# Equal free energy, different pressure integral: neither curve is wrong

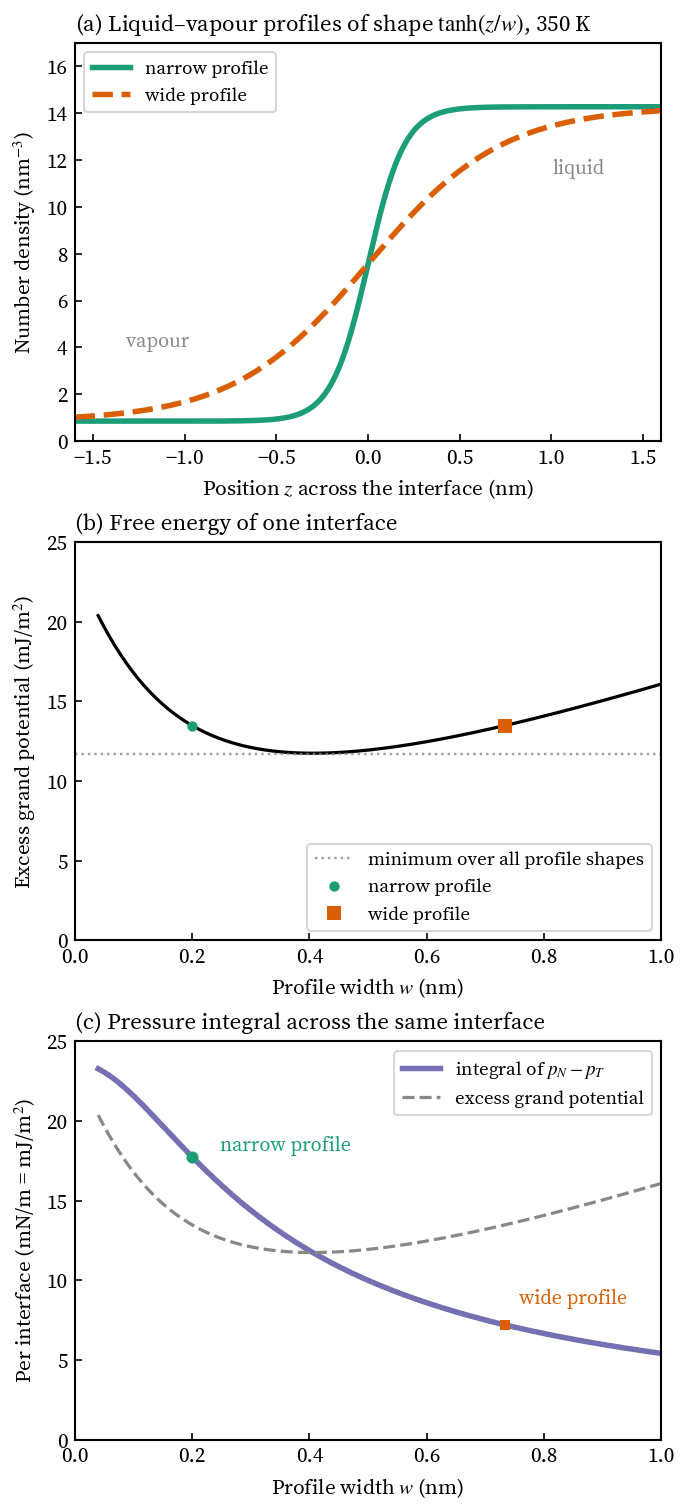

You read the two markers in (b), level at about 13.5 mJ/m², as two interfaces with the same surface tension, and concluded that the pressure integral in (c) must be faulty because it separates them. The markers are indeed level, but look at the slope of the black curve beneath them: it falls at the teal one and rises at the orange one. The pressure integral responds to that slope.

The integral of normal minus tangential pressure, $p_N-p_T$, measures the work of a stretch at constant volume. Stretch the area by a small fraction $\epsilon$, carrying the profile along, and the width $w$ shrinks by the same fraction. With $\omega(w)$ the excess grand potential per area, the work per area and unit strain is

$$I_1=\frac{1}{A}\frac{d(A\omega)}{d\epsilon}=\omega-w\,\frac{d\omega}{dw}.$$

The first term pays for new area, the second for changing the profile. Geometrically, $I_1$ is where the tangent to the black curve meets the vertical axis at $w=0$.

Try it at the orange square. Between $w=0.6$ and $0.9$ nm the curve climbs from about 12.5 to 15.0, a slope of roughly 8.3 mJ/m² per nm. The tangent then meets the axis near

$$13.5-0.73\times8.3\approx7.4\ \text{mJ/m}^2,$$

which agrees with the orange marker in (c) within reading error. Thinning this wide profile releases free energy, so the stretch costs less than $\omega$. Thinning the narrow one costs extra, so its marker lies above the dashed curve.

The two routes agree where the slope vanishes, at the crossing in (c) near $w=0.4$ nm. Even there, the tanh shape is only a very good trial profile. The surface tension of this mean-field model fluid is the dotted line in (b), 11.72 mJ/m², a hair below the best tanh value of 11.75. So 13.5 is not the surface tension of either profile: both are out of equilibrium.